## Appendix: Critical benzotriazole concentration for a stable Cu(I)BTA film

### 1. System, premises and conventions

Copper metal carries a film of the solid CuBTA, which contains one Cu(I) ion and one benzotriazolate ion per formula unit. The film is in contact with an aqueous slurry that contains dissolved benzotriazole, dissolved Cu(II) and a complexing agent. BTAH denotes the neutral benzotriazole molecule and BTA⁻ its anion. Two electrode reactions connect the film to the metal below it in oxidation state and to the dissolved copper above it:

$$\mathrm{CuBTA + H^+ + e^- \rightleftharpoons Cu + BTAH}\qquad(1)$$

$$\mathrm{Cu^{2+} + BTAH + e^- \rightleftharpoons CuBTA + H^+}\qquad(2)$$

Both are written as reductions, and their standard potentials are $E_1$ and $E_2$. The derivation rests on the following premises.

1. Temperature $T$ and pressure are fixed and uniform.
2. Cu and CuBTA are pure bulk solids, so each has unit activity.
3. The solution is ideal and dilute. The activity of a solute equals its concentration divided by $c^\circ = 1$ mol/L.
4. The electrode has one potential $E$, measured against the standard hydrogen electrode, and the solution has one composition. Potential drops and concentration gradients across the film are set to zero.
5. Dissolved Cu(II) is in equilibrium with its complexes.

The symbols for concentrations are pure numbers, already divided by $c^\circ$:

- $h$ is the concentration of H⁺, with $h = 10^{-\mathrm{pH}}$;
- $b$ is the concentration of neutral BTAH;
- $c$ is the concentration of free Cu²⁺;
- $C$ is the concentration of all dissolved Cu(II), counted by copper atoms.

The complexation factor is defined by

$$A = \frac{C}{c}. \qquad(3)$$

Since free Cu²⁺ is part of the total, $A \ge 1$.

A film is called stable at potential $E$ if reaction (1) does not run forward, which would reduce the film to metal, and reaction (2) does not run backward, which would oxidise it to dissolved Cu(II). A stability window is an open interval of potentials in which both decomposition reactions are uphill in Gibbs energy.

### 2. Gibbs energies of the two electrode reactions

The chemical potential of a solute $i$ with activity $a_i$ is $\mu_i = \mu_i^\circ + RT\ln a_i$, and that of a pure solid is $\mu_i^\circ$. The standard chemical potentials of H₂ and H⁺ are set to zero. At the standard hydrogen electrode, the equilibrium of H⁺ + e⁻ with ½ H₂ then gives the electrons a molar energy of zero. Raising the electrode potential by $E$ changes the energy of one mole of electrons, whose charge is $-F$, by $-FE$. Hence

$$\mu_e = -FE. \qquad(4)$$

The Gibbs energy of a reaction is the sum over products minus the sum over reactants. For reaction (1),

$$\Delta G_1 = \mu^\circ_{\mathrm{Cu}} + \mu^\circ_{\mathrm{BTAH}} - \mu^\circ_{\mathrm{CuBTA}} - \mu^\circ_{\mathrm{H^+}} + RT\ln\frac{b}{h} + FE .$$

The last term enters with a plus sign because the electron is a reactant and $\mu_e=-FE$. The standard potential $E_1$ is the value of $E$ at which $\Delta G_1 = 0$ when all activities are one. The four standard terms therefore add up to $-FE_1$, and

$$\Delta G_1 = F(E - E_1) + RT\ln\frac{b}{h}. \qquad(5)$$

The same steps for reaction (2), with H⁺ as a product and Cu²⁺ and BTAH as reactants, give

$$\Delta G_2 = F(E - E_2) + RT\ln\frac{h}{c\,b}. \qquad(6)$$

Let $U_1$ and $U_2$ be the potentials at which these expressions vanish. Solving (5) and (6) for $E$ yields

$$U_1 = E_1 - \frac{RT}{F}\ln\frac{b}{h}, \qquad(7)$$

$$U_2 = E_2 + \frac{RT}{F}\ln\frac{c\,b}{h}. \qquad(8)$$

Substituting them back gives the compact forms

$$\Delta G_1 = F(E-U_1),\qquad \Delta G_2 = F(E-U_2). \qquad(9)$$

The use of free Cu²⁺ in reaction (2) does not exclude complexed copper as the oxidation product. At complexation equilibrium, the chemical potential of a complex equals the sum of the chemical potentials of its constituents. Oxidation to a complex, with the ligand counted as a reactant, thus has the same Gibbs energy as oxidation to free Cu²⁺.

### 3. Condition for a window

A reaction runs forward if its Gibbs energy is negative and backward if it is positive. From (9):

- the film is reduced to copper if $E < U_1$;
- the film is oxidised to Cu(II) if $E > U_2$.

Both decomposition reactions are uphill precisely when

$$U_1 < E < U_2. \qquad(10)$$

This interval contains a potential if and only if $U_1 < U_2$. In the opposite case, $U_2 < U_1$, every potential satisfies $E > U_2$ or $E < U_1$, so the film decomposes by at least one route whatever the potential. If $U_1 = U_2$, the interval has zero width, and the film coexists with the metal and the solution at a single potential.

The width of the window follows by subtracting (7) from (8):

$$W = U_2 - U_1 = E_2 - E_1 + \frac{RT}{F}\left(\ln\frac{c\,b}{h} + \ln\frac{b}{h}\right) = E_2 - E_1 + \frac{RT}{F}\ln\frac{c\,b^2}{h^2}. \qquad(11)$$

The square arises because an increase in $b$ moves both edges: it lowers $U_1$ and raises $U_2$ by the same amount.

The requirement $W > 0$ reads

$$\ln\frac{c\,b^2}{h^2} > \frac{F(E_1 - E_2)}{RT}.$$

The exponential function is increasing, so the inequality keeps its direction when both sides are exponentiated:

$$b^2 > \frac{h^2}{c}\exp\left[\frac{F(E_1-E_2)}{RT}\right].$$

All quantities are positive. Taking the positive square root and inserting $c = C/A$ from (3) gives

$$\boxed{\,b > b_c = h\left(\frac{A}{C}\right)^{1/2}\exp\left[\frac{F(E_1-E_2)}{2RT}\right]\,} \qquad(12)$$

This is the critical concentration of neutral benzotriazole, in units of $c^\circ$. Under the stated premises, the condition is necessary and sufficient for a window against reactions (1) and (2). A further decomposition reaction, such as conversion to an oxide, would add another condition on the film. An added condition can remove potentials from the interval (10) but cannot add any, so (12) remains necessary.

If $A$ does not depend on $b$, the right-hand side of (12) is an explicit threshold. If benzotriazole itself forms dissolved Cu(II) complexes, $A$ depends on $b$, and (12) becomes an implicit inequality with $A$ evaluated at the composition under test. From here on, such complexes are excluded by premise.

### 4. Disproportionation and the potential of bare copper

The electrode potential does not occur in (12). The reason appears when reaction (1) is added to the reverse of reaction (2). The electrons cancel:

$$\mathrm{2\,CuBTA + 2\,H^+ \rightleftharpoons Cu + Cu^{2+} + 2\,BTAH}. \qquad(13)$$

The Gibbs energy of this disproportionation is

$$\Delta G_d = \Delta G_1 - \Delta G_2 = F(U_2-U_1) = FW. \qquad(14)$$

A window therefore exists exactly when disproportionation is uphill. Its equilibrium constant is $K_d = \exp[F(E_1-E_2)/RT]$, and the threshold can be written as $b_c = h\,(K_d/c)^{1/2}$. The exponent ½ reflects the two BTAH molecules released for each Cu²⁺ ion.

The sum of reactions (1) and (2) is the two-electron reduction of Cu²⁺ to Cu. Its Gibbs energy is

$$\Delta G_1 + \Delta G_2 = 2F\left(E - \frac{U_1+U_2}{2}\right),$$

so the reversible potential of copper metal in the solution is the midpoint

$$U_3 = \frac{U_1+U_2}{2} = \frac{E_1+E_2}{2} + \frac{RT}{2F}\ln c. \qquad(15)$$

The terms in $b$ and $h$ have cancelled. If a window exists, $U_3$ lies at its centre. At $b=b_c$, the three potentials $U_1$, $U_2$ and $U_3$ coincide.

The threshold also gives a short form of the window width. At fixed $c$ and $h$, (11) shows that $W$ changes by $(2RT/F)\ln(b/b_c)$ when the concentration changes from $b_c$ to $b$. Since $W(b_c) = 0$,

$$W = \frac{2RT}{F}\ln\frac{b}{b_c}. \qquad(16)$$

Each edge lies at a distance $(RT/F)\ln(b/b_c)$ from $U_3$.

### 5. From neutral BTAH to dissolved benzotriazole

The threshold refers to neutral BTAH. Let $B$ be the concentration of dissolved benzotriazole, taken as the sum of BTAH and BTA⁻. With the acid constant $K_B$ of BTAH, the anion concentration is $K_B b/h$, and

$$B = b\left(1+\frac{K_B}{h}\right). \qquad(17)$$

At fixed pH the bracket is a constant. Multiplying (12) by it gives the threshold for dissolved benzotriazole:

$$B_c = (h+K_B)\left(\frac{A}{C}\right)^{1/2}\exp\left[\frac{F(E_1-E_2)}{2RT}\right]. \qquad(18)$$

Benzotriazole bound in the film is not included in $B$. The amount added to the slurry must supply the film and leave the dissolved concentration above $B_c$.

### 6. Complexation factor of a citrate model

The citrate model contains one fully deprotonated ligand species L, the protonated forms HL, H₂L and H₃L, and one copper complex CuL. Charges are omitted from these symbols. Other Cu(II) complexes are excluded by premise. Let $\ell$ be the concentration of free L, and let $K_1$, $K_2$ and $K_3$ be the successive acid constants starting from H₃L. Then

$$[\mathrm{HL}] = \frac{h\ell}{K_3},\qquad [\mathrm{H_2L}] = \frac{h^2\ell}{K_2K_3},\qquad [\mathrm{H_3L}] = \frac{h^3\ell}{K_1K_2K_3}.$$

The citrate that is not bound to copper has the total concentration $\alpha\ell$, where

$$\alpha = 1+\frac{h}{K_3}+\frac{h^2}{K_2K_3}+\frac{h^3}{K_1K_2K_3}. \qquad(19)$$

With the stability constant $\beta$, the complex has the concentration $\beta c\ell$. Total dissolved copper is $C = c(1+\beta\ell)$, and therefore

$$A = 1+x,\qquad x=\beta\ell. \qquad(20)$$

The concentration of the complex is $C-c = Cx/(1+x)$. The balance of total citrate $L_T$ is $\alpha\ell + Cx/(1+x) = L_T$. Multiplication by $\beta$ turns it into

$$\alpha x+\frac{\beta C x}{1+x}=\beta L_T. \qquad(21)$$

The left-hand side rises continuously from zero without bound as $x$ increases from zero, so there is one positive solution. Multiplying by $1+x$ and collecting powers gives

$$\alpha x^2+p\,x-\beta L_T=0,\qquad p=\alpha+\beta(C-L_T),$$

whose positive root is

$$x=\frac{-p+\sqrt{p^2+4\alpha\beta L_T}}{2\alpha}. \qquad(22)$$

Equations (19), (20) and (22) determine $A$ without assuming that citrate is in excess.

### 7. Response to pH and dissolved copper

A change in pH acts on $b_c$ through the factor $h$ and through $A$. Define the mean number of protons on the citrate that is not bound to copper as

$$\bar n=\frac{d\ln\alpha}{d\ln h}=\frac{1}{\alpha}\left(\frac{h}{K_3}+\frac{2h^2}{K_2K_3}+\frac{3h^3}{K_1K_2K_3}\right). \qquad(23)$$

Differentiating (21) with respect to $\ln h$ at fixed $C$ and $L_T$ gives

$$\alpha\bar n x+\left(\alpha+\frac{\beta C}{A^2}\right)\frac{dx}{d\ln h}=0,$$

because the derivative of $x/(1+x)$ with respect to $x$ is $1/A^2$. Solving for $dx/d\ln h$ and dividing by $A$ yields

$$\frac{d\ln A}{d\ln h}=-\frac{\bar n\,\alpha A(A-1)}{\alpha A^2+\beta C}.$$

The logarithm of (12) contains $\ln h+\tfrac12\ln A$, so

$$\frac{d\ln b_c}{d\ln h}=1-\frac{\bar n\,\alpha A(A-1)}{2(\alpha A^2+\beta C)}. \qquad(24)$$

The two contributions have opposite signs. A higher pH favours the film through reaction (13), but it also deprotonates citrate, which then binds more Cu²⁺ and favours dissolution.

Differentiating (21) with respect to $\ln C$ at fixed $h$ and $L_T$ gives

$$\frac{\beta C x}{A}+\left(\alpha+\frac{\beta C}{A^2}\right)\frac{dx}{d\ln C}=0.$$

Hence $d\ln A/d\ln C=-\beta C(A-1)/(\alpha A^2+\beta C)$. Since $\ln b_c$ contains $\tfrac12(\ln A-\ln C)$,

$$\frac{d\ln b_c}{d\ln C}=-\frac12\left[1+\frac{\beta C(A-1)}{\alpha A^2+\beta C}\right]. \qquad(25)$$

This derivative is negative. Additional dissolved copper lowers the threshold by raising $C$ and by occupying part of the citrate.

### 8. Numerical illustration: citrate slurry at pH 5

The slurry has a temperature of 298.15 K, a pH of 5, 0.1 mmol/L of dissolved Cu(II) and 10 mmol/L of total citrate. The thermodynamic constants are assumed parameters of a model slurry:

| Parameter | Assumed value |
|---|---|
| $E_1$ | 0.08 V |
| $E_2$ | 0.60 V |
| $K_1$ | 10⁻³ |
| $K_2$ | 2 × 10⁻⁵ |
| $K_3$ | 5 × 10⁻⁷ |
| $\beta$ | 10⁶ |
| $K_B$ | 10⁻⁸ |

The equilibrium constants are pure numbers referred to $c^\circ$. The results below belong to this model.

**Complexation.** Equation (19) gives $\alpha =$ 31.1, and (22) gives $x =$ 318. The complexation factor is $A =$ 319, so the concentration of free Cu²⁺ is 0.313 µmol/L.

**Threshold.** The thermal voltage $RT/F$ is 25.69 mV. The exponential factor in (12) is 4.03 × 10⁻⁵, and the factor $(A/C)^{1/2}$ is 1790. Multiplication by $h = 10^{-\mathrm{pH}}$ gives

$b_c =$ 0.7198 µmol/L of neutral BTAH.

Equation (18) converts this to $B_c =$ 0.7205 µmol/L of dissolved benzotriazole. At the same pH and total dissolved copper, but without citrate, $A=1$ and the threshold for neutral BTAH would be 0.0403 µmol/L. Citrate raises it by the factor $A^{1/2} =$ 17.9.

**Sensitivity.** Equation (24) gives $d\ln b_c/d\ln h =$ 0.354. Since $\ln h$ is proportional to $-\mathrm{pH}$, the decimal logarithm of $b_c$ falls at a rate of 0.354 per unit of pH at this composition. At fixed $A$ the rate would be 1. Equation (25) gives $d\ln b_c/d\ln C =$ −0.505.

**Window.** Let the slurry contain 1 mmol/L of dissolved benzotriazole, counted as $B$. This concentration exceeds the threshold, so a window exists. Equations (7) and (8) place its edges at $U_1 =$ −38.3 mV and $U_2 =$ 334 mV against the standard hydrogen electrode. Its width is 372 mV, and the reversible potential of copper at its centre is 148 mV.

The window condition (10) is illustrated by plotting the edges $U_1$ and $U_2$ and the midpoint $U_3$ against dissolved benzotriazole $B$, at 298.15 K, pH 5, 0.1 mmol/L of dissolved Cu(II) and 10 mmol/L of total citrate. The three potentials meet at $B_c$. To the right of it the film is stable between $U_1$ and $U_2$, and to the left the edges are in reverse order, so no potential stabilises the film.

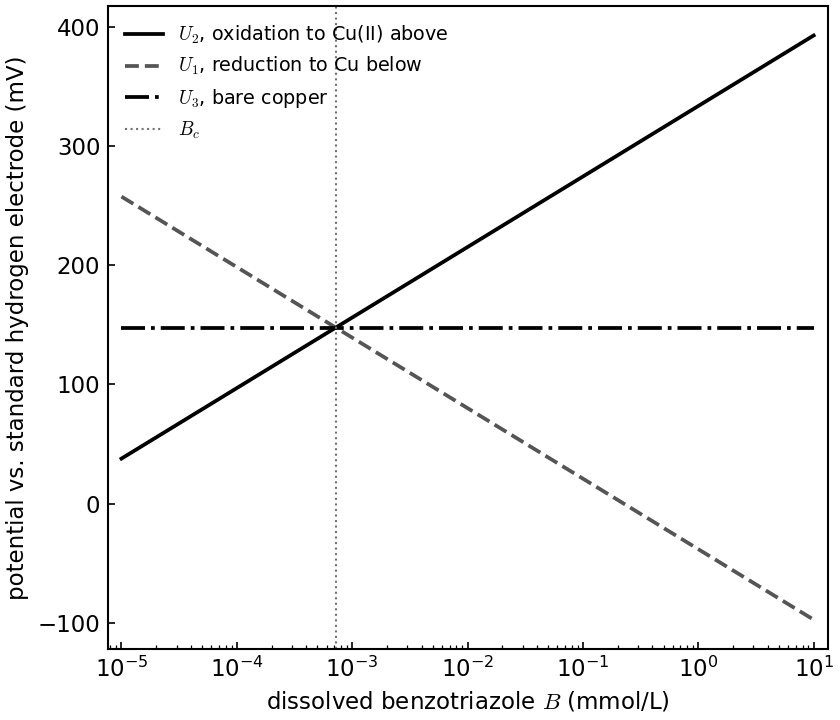

